\section*{Phase-shifter length that maximises the optical modulation amplitude}

\subsection*{Problem}

A Mach--Zehnder modulator has a silicon depletion phase shifter of length $L$ in each of its two arms, and the arms are driven in push-pull by a two-level signal. The optical modulation amplitude (OMA) is the higher minus the lower of the two output powers that belong to the two signal levels. The input power, the drive voltage and the properties of the phase shifter per unit length are fixed, while $L$ may be chosen freely.

\begin{enumerate}
\item[(a)] Find the field transmitted by one driven phase shifter.
\item[(b)] Find the output power of the interferometer.
\item[(c)] Derive the OMA and show that a bias at quadrature maximises it.
\item[(d)] Find the length $L_*$ that maximises the OMA, prove that the maximum is global, and give its value.
\item[(e)] Derive bounds on $L_*$ and the limits for weak and strong drive.
\item[(f)] Find the loss and the extinction ratio at $L_*$, and the reduction of the OMA caused by a departure from $L_*$.
\item[(g)] Evaluate the results for a loss of 1 dB/mm and a drive of 1 V.
\end{enumerate}

\subsection*{Premises and conventions}

The following premises define the model and the range of validity of the results.

\begin{enumerate}
\item \emph{Light.} The input is continuous light of power $P_0$, vacuum wavelength $\lambda$ and angular frequency $\omega$. Each waveguide carries one mode of one polarisation, without reflections. The field in an arm is $A(z,t)\exp[i(\beta z - \omega t)]$, where $\beta$ is the propagation constant without signal and $|A|^2$ is the power. The envelope $A$ varies slowly and travels at a constant group velocity $u$.
\item \emph{Couplers.} The splitter and the combiner are lossless and divide the power equally.
\item \emph{Loss.} Both phase shifters are uniform and have the same power attenuation coefficient $a > 0$, independent of voltage and of optical power. The rest of the circuit is lossless.
\item \emph{Phase response.} Both junctions stay reverse biased. A change $v$ of the reverse voltage from its bias value changes the effective index at that place, without delay, by $n'v$. The constant $n' > 0$ is the same in both arms.
\item \emph{Electrodes.} The signal travels along each electrode at the velocity $u$ of the optical envelope, without attenuation, distortion or reflection. In arm $j = 1, 2$ it is therefore $v_j(t - z/u)$.
\item \emph{Drive.} The two signal levels are labelled $s = +1$ and $s = -1$, and $v_1 = sV/2$, $v_2 = -sV/2$. Thus $V > 0$ is the peak-to-peak swing on each arm. It is independent of $L$.
\item \emph{Bias.} A static phase difference $\theta$ between the arms can be set at will, independently of $L$ and without loss.
\end{enumerate}

\subsection*{(a) One phase shifter}

By premise 4, a voltage $v$ changes the propagation constant by $(2\pi/\lambda)\,n'v$. We write this change as $\eta v$, where
\begin{equation}
\eta = \frac{2\pi n'}{\lambda}
\label{eq:eta}
\end{equation}
is the phase shift per unit length and unit voltage. By premise 3 the power decays as $e^{-az}$, so the amplitude, whose squared modulus is the power, decays as $e^{-az/2}$. With premises 1 and 5 the envelope in arm $j$ then obeys
\begin{equation}
\frac{\partial A_j}{\partial z} + \frac{1}{u}\,\frac{\partial A_j}{\partial t}
= \left[ -\frac{a}{2} + i\eta\, v_j(t - z/u) \right] A_j .
\label{eq:envelope}
\end{equation}

Introduce the retarded time $\tau = t - z/u$. Since $t = \tau + z/u$, the left side of \eqref{eq:envelope} is the derivative of $A_j$ with respect to $z$ at fixed $\tau$. At fixed $\tau$ the bracket on the right is a constant, because a given slice of light travels together with a given value of the voltage. The equation is then a linear first-order equation with a constant coefficient, and integration from $z = 0$ to $z = L$ gives
\begin{equation}
A_j(L, \tau + L/u) = A_j(0, \tau)\, e^{-aL/2}\, e^{i\eta L v_j(\tau)} .
\label{eq:arm}
\end{equation}
The signal thus adds the phase $\eta L v_j$, and the power is multiplied by $e^{-aL}$. The output at a given instant depends on the drive at the single instant $\tau$, so each signal level can be treated as a constant voltage, whatever the symbol rate.

Two conversions connect $\eta$ and $a$ with the data of part (g). Let $V_\pi L_\pi$ be the product of voltage change and length that shifts the phase of \emph{one} arm by $\pi$. Let $a_{\mathrm{dB}}$ be the loss in decibels per unit length, so that $a_{\mathrm{dB}} L = 10 \log_{10} e^{aL}$. These two definitions give
\begin{equation}
\eta = \frac{\pi}{V_\pi L_\pi} , \qquad a = \frac{\ln 10}{10}\, a_{\mathrm{dB}} .
\label{eq:convert}
\end{equation}

\subsection*{(b) The interferometer}

We choose the reference planes of the ports so that each coupler acts on the pair of amplitudes through the matrix
\begin{equation}
C = \frac{1}{\sqrt{2}} \begin{pmatrix} 1 & i \\ i & 1 \end{pmatrix} .
\label{eq:coupler}
\end{equation}
This matrix is unitary and each entry has squared modulus $1/2$, as premise 2 requires. The propagation factor $e^{i\beta L}$ is common to both arms and drops out of every power, so we omit it. Sharing the bias phase equally between the arms, we obtain from \eqref{eq:arm} the arm phases
\begin{equation}
\varphi_1 = \frac{\theta}{2} + \eta L v_1 , \qquad
\varphi_2 = -\frac{\theta}{2} + \eta L v_2 .
\label{eq:phases}
\end{equation}

The light enters port 1. It passes the splitter, the arms and the combiner in this order, so the output amplitudes $B_1$ and $B_2$ are
\begin{equation}
\begin{pmatrix} B_1 \\ B_2 \end{pmatrix}
= e^{-aL/2}\, C \begin{pmatrix} e^{i\varphi_1} & 0 \\ 0 & e^{i\varphi_2} \end{pmatrix} C \begin{pmatrix} \sqrt{P_0} \\ 0 \end{pmatrix}
= \frac{\sqrt{P_0}}{2}\, e^{-aL/2} \begin{pmatrix} e^{i\varphi_1} - e^{i\varphi_2} \\ i\,(e^{i\varphi_1} + e^{i\varphi_2}) \end{pmatrix} .
\label{eq:product}
\end{equation}
Define the mean phase $\bar\varphi = (\varphi_1 + \varphi_2)/2$ and the phase difference $\Delta\varphi = \varphi_1 - \varphi_2$. Taking $e^{i\bar\varphi}$ out of both entries leaves a sine and a cosine:
\begin{equation}
\begin{pmatrix} B_1 \\ B_2 \end{pmatrix}
= i \sqrt{P_0}\, e^{-aL/2}\, e^{i\bar\varphi} \begin{pmatrix} \sin(\Delta\varphi/2) \\ \cos(\Delta\varphi/2) \end{pmatrix} .
\label{eq:fields}
\end{equation}
The two output powers add up to $P_0 e^{-aL}$, which is the power that survives the phase shifters. We take port 2 as the output of the modulator. With $\cos^2(x/2) = (1 + \cos x)/2$, its power is
\begin{equation}
P = |B_2|^2 = \frac{P_0}{2}\, e^{-aL}\, (1 + \cos\Delta\varphi) .
\label{eq:power}
\end{equation}

For the push-pull drive of premise 6, $v_1 + v_2 = 0$ and $v_1 - v_2 = sV$. Equation \eqref{eq:phases} then gives $\bar\varphi = 0$ and
\begin{equation}
\Delta\varphi = \theta + s\,kL , \qquad k = \eta V = \frac{\pi V}{V_\pi L_\pi} .
\label{eq:k}
\end{equation}
Hence $kL$ is the peak excursion of the phase difference from its bias value, and the peak-to-peak excursion is $2kL$. Each arm supplies half of it. Both $k$ and $a$ are inverse lengths.

\subsection*{(c) Modulation amplitude and bias}

Let $P_+$ and $P_-$ be the output powers for $s = +1$ and $s = -1$. Insert \eqref{eq:k} in \eqref{eq:power} and subtract. The constant terms cancel, and the identity $\cos(\theta + x) - \cos(\theta - x) = -2 \sin\theta \sin x$ gives
\begin{equation}
P_+ - P_- = -P_0\, e^{-aL} \sin\theta\, \sin kL .
\label{eq:difference}
\end{equation}
The OMA is the modulus of this difference. The bias enters through the factor $|\sin\theta|$, which does not contain $L$ and takes its largest value, 1, at $\theta = \pm\pi/2$ modulo $2\pi$. These are the quadrature points, at which the output without signal is half of $P_0 e^{-aL}$. Quadrature therefore maximises the OMA at every length, and the bias and the length can be optimised one after the other.

We choose $\theta = -\pi/2$; the opposite sign interchanges the two levels. Since $\cos(x - \pi/2) = \sin x$, the levels are
\begin{equation}
P_\pm = \frac{P_0}{2}\, e^{-aL}\, (1 \pm \sin kL) .
\label{eq:levels}
\end{equation}
Writing $M(L)$ for the OMA at quadrature, we have $M(L) = P_0 e^{-aL} |\sin kL|$ for every $L \ge 0$. On the first lobe of the sine the modulus can be dropped:
\begin{equation}
\boxed{\, M(L) = P_0\, e^{-aL} \sin kL \,} , \qquad 0 \le kL \le \pi .
\label{eq:oma}
\end{equation}

\subsection*{(d) The optimum length}

\paragraph{Reduction to the first lobe.}
The function $|\sin kL|$ has the period $\pi/k$, and so
\begin{equation}
M(L + \pi/k) = e^{-\pi a/k}\, M(L) .
\label{eq:lobes}
\end{equation}
The factor on the right is less than 1 because $a > 0$. Each lobe is thus a reduced copy of the preceding one, and the global maximum lies in the interval $0 \le kL \le \pi$. There $M$ vanishes at both ends and is positive between them, so the maximum is an interior stationary point of \eqref{eq:oma}.

\paragraph{Stationary point.}
The product rule gives
\begin{equation}
\frac{dM}{dL} = P_0\, e^{-aL}\, (k \cos kL - a \sin kL) .
\label{eq:slope}
\end{equation}
Division by $M$ yields $d \ln M/dL = k \cot kL - a$. The first term is the fractional gain of interference contrast per unit of added length, and the second is the fractional loss of power. At a stationary point the two balance.

To solve this condition and to fix the sign of the slope, define the dimensionless drive $r$ and the angle $\psi$ by
\begin{equation}
r = \frac{k}{a} , \qquad \psi = \arctan r , \qquad 0 < \psi < \frac{\pi}{2} .
\label{eq:r}
\end{equation}
Then $k = \sqrt{a^2 + k^2}\, \sin\psi$ and $a = \sqrt{a^2 + k^2}\, \cos\psi$. The subtraction formula for the sine turns \eqref{eq:slope} into
\begin{equation}
\frac{dM}{dL} = P_0 \sqrt{a^2 + k^2}\; e^{-aL} \sin(\psi - kL) .
\label{eq:sign}
\end{equation}
As $kL$ runs from 0 to $\pi$, the argument $\psi - kL$ falls from $\psi$ to $\psi - \pi$. It stays between $-\pi$ and $\pi$ and passes through zero once. The slope is therefore positive for $kL < \psi$, zero at $kL = \psi$ and negative for $\psi < kL < \pi$. Together with \eqref{eq:lobes}, this proves that $M$ has a unique global maximum, located at
\begin{equation}
\boxed{\, L_* = \frac{1}{k} \arctan\frac{k}{a} \,} .
\label{eq:opt}
\end{equation}
The result holds under premises 1 to 7 for all $a > 0$ and $k > 0$. It is independent of $P_0$, which enters \eqref{eq:oma} as a constant factor.

\paragraph{Value of the maximum.}
At the optimum $\sin kL_* = \sin\psi = r/\sqrt{1 + r^2}$ and $aL_* = \psi/r$. Substitution in \eqref{eq:oma} gives
\begin{equation}
M_* = P_0\, g(r) , \qquad
g(r) = \frac{r}{\sqrt{1 + r^2}}\, \exp\left( -\frac{\arctan r}{r} \right) .
\label{eq:max}
\end{equation}
By \eqref{eq:k} and \eqref{eq:r}, $r = \pi V/(a V_\pi L_\pi)$. At given $P_0$ and $V$, two phase shifters with the same product $a V_\pi L_\pi$ therefore reach the same maximum OMA, each at its own optimum length.

\paragraph{Dependence on the drive.}
Take the logarithm of $g$ and differentiate term by term:
\begin{equation}
\frac{d \ln g}{dr} = \frac{1}{r} - \frac{r}{1 + r^2} - \frac{1}{r(1 + r^2)} + \frac{\arctan r}{r^2} .
\label{eq:dlng}
\end{equation}
Over the common denominator $r(1 + r^2)$, the first three terms have the numerator $(1 + r^2) - r^2 - 1 = 0$. Multiplying the remaining term by $r$ gives
\begin{equation}
\frac{d \ln g}{d \ln r} = \frac{\arctan r}{r} = aL_* .
\label{eq:elastic}
\end{equation}
This is positive, so $M_*$ rises when the drive is increased or the product $a V_\pi L_\pi$ is reduced.

\subsection*{(e) Bounds and limits}

\paragraph{Bounds.}
The substitution $y = r\xi$ in $\arctan r = \int_0^r dy/(1 + y^2)$ gives
\begin{equation}
aL_* = \frac{\arctan r}{r} = \int_0^1 \frac{d\xi}{1 + r^2 \xi^2} .
\label{eq:integral}
\end{equation}
For $\xi > 0$ the integrand is less than 1 and decreases as $r$ grows. At fixed loss, a stronger drive therefore shortens the optimum length, and $aL_* < 1$. At fixed drive, differentiation of \eqref{eq:opt} gives $\partial L_*/\partial a = -1/(a^2 + k^2)$, so a higher loss shortens it as well. Because $kL_* = \psi < \pi/2$, we also have
\begin{equation}
L_* < \min\left( \frac{1}{a} , \frac{\pi}{2k} \right) .
\label{eq:upper}
\end{equation}
For $w > 0$ the inequalities $1 - w < 1/(1 + w) < 1 - w + w^2$ hold, as multiplication by $1 + w$ shows. Putting $w = r^2 \xi^2$ and integrating over $\xi$ gives, for every $r > 0$,
\begin{equation}
1 - \frac{r^2}{3} < aL_* < 1 - \frac{r^2}{3} + \frac{r^4}{5} .
\label{eq:bounds}
\end{equation}
Since $0 < aL_* < 1$, integration of \eqref{eq:elastic} from $r$ to $2r$ gives $1 < g(2r)/g(r) < 2$. Doubling the drive and readjusting the length thus raises the OMA by a factor of less than two.

\paragraph{Weak drive.}
Both bounds in \eqref{eq:bounds} tend to 1 as $r \to 0$. At fixed $a$ it follows that
\begin{equation}
L_* = \frac{1}{a} \left[ 1 - \frac{r^2}{3} + O(r^4) \right] \longrightarrow \frac{1}{a} .
\label{eq:weak}
\end{equation}
In this limit the optimum length is the distance over which the power falls by the factor $e$, and it is independent of the voltage and of the phase efficiency. To expand the maximum, insert the series of $\ln(1 + r^2)$ and of $\arctan r$ in the logarithm of \eqref{eq:max}:
\begin{equation}
\begin{aligned}
\ln g &= \ln r - \left( \frac{r^2}{2} - \frac{r^4}{4} \right) - \left( 1 - \frac{r^2}{3} + \frac{r^4}{5} \right) + O(r^6) \\
&= \ln r - 1 - \frac{r^2}{6} + \frac{r^4}{20} + O(r^6) .
\end{aligned}
\label{eq:series}
\end{equation}
Taking the exponential gives
\begin{equation}
M_* = \frac{P_0\, k}{e\, a} \left[ 1 - \frac{r^2}{6} + O(r^4) \right] ,
\label{eq:weakmax}
\end{equation}
whose leading term is proportional to the drive voltage. The same leading terms follow from replacing $\sin kL$ by $kL$ in \eqref{eq:oma}: the function $P_0 kL\, e^{-aL}$ has the derivative $P_0 k (1 - aL) e^{-aL}$, so it peaks at $L = 1/a$ with the value $P_0 k/(ea)$.

\paragraph{Strong drive.}
For $r > 0$ we have $\arctan r = \pi/2 - \arctan(1/r)$ and $0 < \arctan(1/r) < 1/r$. Hence
\begin{equation}
\frac{\pi}{2} - \frac{1}{r} < kL_* < \frac{\pi}{2} ,
\label{eq:strong}
\end{equation}
and $kL_* \to \pi/2$ as $r \to \infty$. The peak-to-peak excursion $2kL_*$ then tends to $\pi$, which carries the interferometer from a transmission minimum to a maximum. In \eqref{eq:max} the prefactor is $1 + O(r^{-2})$ and the exponent is $-\pi/(2r) + O(r^{-2})$, so that
\begin{equation}
M_* = P_0 \left[ 1 - \frac{\pi}{2r} + O(r^{-2}) \right] .
\label{eq:strongmax}
\end{equation}

\subsection*{(f) Loss, extinction ratio and length tolerance}

\paragraph{Loss.}
By \eqref{eq:convert} and \eqref{eq:integral}, the propagation loss of the optimum phase shifter in decibels is
\begin{equation}
a_{\mathrm{dB}} L_* = \frac{10}{\ln 10}\, \frac{\arctan r}{r} < \frac{10}{\ln 10} .
\label{eq:loss}
\end{equation}
A phase shifter with a propagation loss above 4.34 dB is therefore longer than the optimum, whatever the drive. By \eqref{eq:levels}, the mean of the two output levels at the optimum is $\tfrac{1}{2} P_0 e^{-aL_*}$.

\paragraph{Extinction ratio.}
The extinction ratio is defined as the higher level divided by the lower. The attenuation cancels from this quotient, which at quadrature equals $(1 + \sin kL)/(1 - \sin kL)$ for $0 < kL < \pi/2$. At the optimum,
\begin{equation}
\mathrm{ER}_* = \frac{\sqrt{1 + r^2} + r}{\sqrt{1 + r^2} - r} = \left( r + \sqrt{1 + r^2} \right)^2 ,
\label{eq:er}
\end{equation}
where the last step uses the fact that the product of numerator and denominator is 1. The extinction ratio keeps rising beyond $L_*$, until the lower level vanishes at $L = \pi/(2k)$. The OMA at that length is $P_0 e^{-\pi/(2r)}$, which is less than $M_*$ because the slope \eqref{eq:sign} is negative between the two lengths. With the bias at quadrature, maximum OMA and full extinction thus require different lengths.

\paragraph{Length tolerance.}
Put $L = L_* + \delta$ with $L$ in the first lobe. The addition formula gives $\sin(\psi + k\delta) = \sin\psi\, (\cos k\delta + \cot\psi\, \sin k\delta)$, and $\cot\psi = a/k$. Equation \eqref{eq:oma} then becomes
\begin{equation}
\frac{M(L_* + \delta)}{M_*} = e^{-a\delta} \left( \cos k\delta + \frac{a}{k} \sin k\delta \right) .
\label{eq:tolerance}
\end{equation}
Call this ratio $\rho(\delta)$. It has $\rho(0) = 1$ and $\rho'(0) = 0$, and as a damped sinusoid it satisfies $\rho'' + 2a\rho' + (a^2 + k^2)\rho = 0$. This equation and its derivative give $\rho''(0) = -(a^2 + k^2)$ and $\rho'''(0) = 2a(a^2 + k^2)$. Taylor's theorem then yields
\begin{equation}
\rho(\delta) = 1 - \frac{a^2 + k^2}{2}\, \delta^2 + \frac{a(a^2 + k^2)}{3}\, \delta^3 + O(\delta^4) .
\label{eq:taylor}
\end{equation}
A length error reduces the OMA in second order. The cubic coefficient is positive, so for sufficiently small $|\delta|$ an excess of length costs less than an equal deficit.

For the particular choice $L = 1/a$ and for $r < \pi$, \eqref{eq:oma} gives the OMA $P_0 e^{-1} \sin r$. Subtract \eqref{eq:series} from $\ln(e^{-1} \sin r) = \ln r - 1 - r^2/6 - r^4/180 + O(r^6)$. The terms in $r^2$ cancel, and taking the exponential leaves
\begin{equation}
\frac{M(1/a)}{M_*} = 1 - \frac{r^4}{18} + O(r^6) .
\label{eq:penalty}
\end{equation}
The weak-drive length is thus in error at order $r^2$, while the OMA that it delivers falls short at order $r^4$.

\subsection*{(g) Numerical illustration}

The silicon depletion modulator has the loss $a_{\mathrm{dB}} = 1$ dB/mm and the drive $V = 1$ V, peak to peak on each arm. The input power is taken as $P_0 = 10$ mW. For the phase efficiency of one arm we use the assumed model parameter $V_\pi L_\pi = 2$ V\,cm, and the results below are those of the model with this value.

Equations \eqref{eq:convert}, \eqref{eq:k} and \eqref{eq:r} give
\begin{equation}
a = 0.230\ \mathrm{mm}^{-1} , \qquad
k = 0.157\ \mathrm{mm}^{-1} , \qquad
r = 0.682 .
\label{eq:numbers}
\end{equation}
The optimum peak excursion is $\psi = \arctan r = 0.599$ rad, and \eqref{eq:opt} gives
\begin{equation}
\boxed{\, L_* = \frac{\psi}{k} = 3.81\ \mathrm{mm} \,} .
\label{eq:Lnumber}
\end{equation}
The product $aL_* = 0.878$ lies between the bounds 0.845 and 0.888 of \eqref{eq:bounds}. The propagation loss is 3.81 dB, which corresponds to the transmission $e^{-aL_*} = 0.416$, and the interference factor is $\sin\psi = 0.564$. By \eqref{eq:max} the largest OMA is
\begin{equation}
\boxed{\, M_* = 0.234\, P_0 = 2.34\ \mathrm{mW} \,} .
\label{eq:Mnumber}
\end{equation}
The levels \eqref{eq:levels} are $P_+ = 3.25$ mW and $P_- = 0.91$ mW. Their ratio \eqref{eq:er} is $\mathrm{ER}_* = 3.58$, or 5.54 dB.

The table compares the optimum with half that length, with the weak-drive length and with the length for full extinction at quadrature, all evaluated from \eqref{eq:oma}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Choice & $L$ (mm) & $e^{-aL}$ & $\sin kL$ & OMA (mW) \\
\hline
$L_*/2$ & 1.91 & 0.645 & 0.295 & 1.90 \\
$L_*$ & 3.81 & 0.416 & 0.564 & 2.34 \\
$1/a$ & 4.34 & 0.368 & 0.630 & 2.32 \\
$\pi/(2k)$ & 10 & 0.100 & 1 & 1 \\
\hline
\end{tabular}
\end{center}

The weak-drive length exceeds $L_*$ by 14\,\% and gives an OMA that is 1.0\,\% below the maximum. The length for full extinction gives an OMA that is 57\,\% below it. Solving \eqref{eq:tolerance} numerically for $\rho = 0.95$ shows that the OMA stays at or above this fraction of $M_*$ for lengths from 2.76 mm to 5.06 mm, an interval that extends further above the optimum of 3.81 mm than below it.

The peak of the OMA rises and moves to shorter lengths as the drive grows, as the curves of $M(L) = P_0 e^{-aL} |\sin kL|$ show for four drives at fixed $a_{\mathrm{dB}} = 1$ dB/mm, $P_0 = 10$ mW and $V_\pi L_\pi = 2$ V\,cm. For weak drive the maximum is broad and lies just below the bound $1/a = 4.34$ mm. At the strongest drive the OMA falls to zero at $L = \pi/k$, and the lobe that follows is a reduced copy of the first, in accordance with \eqref{eq:lobes}.

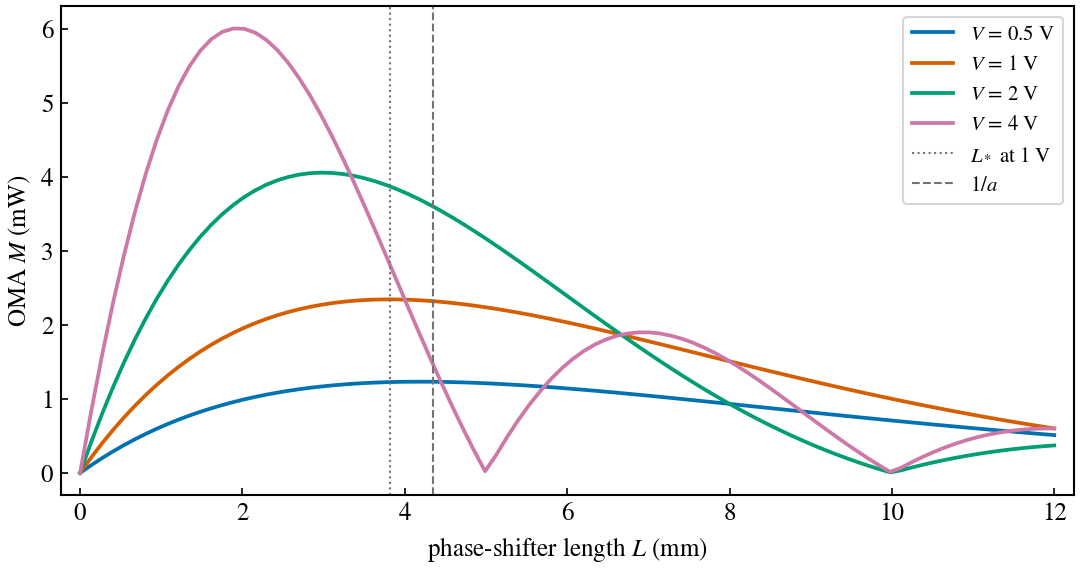

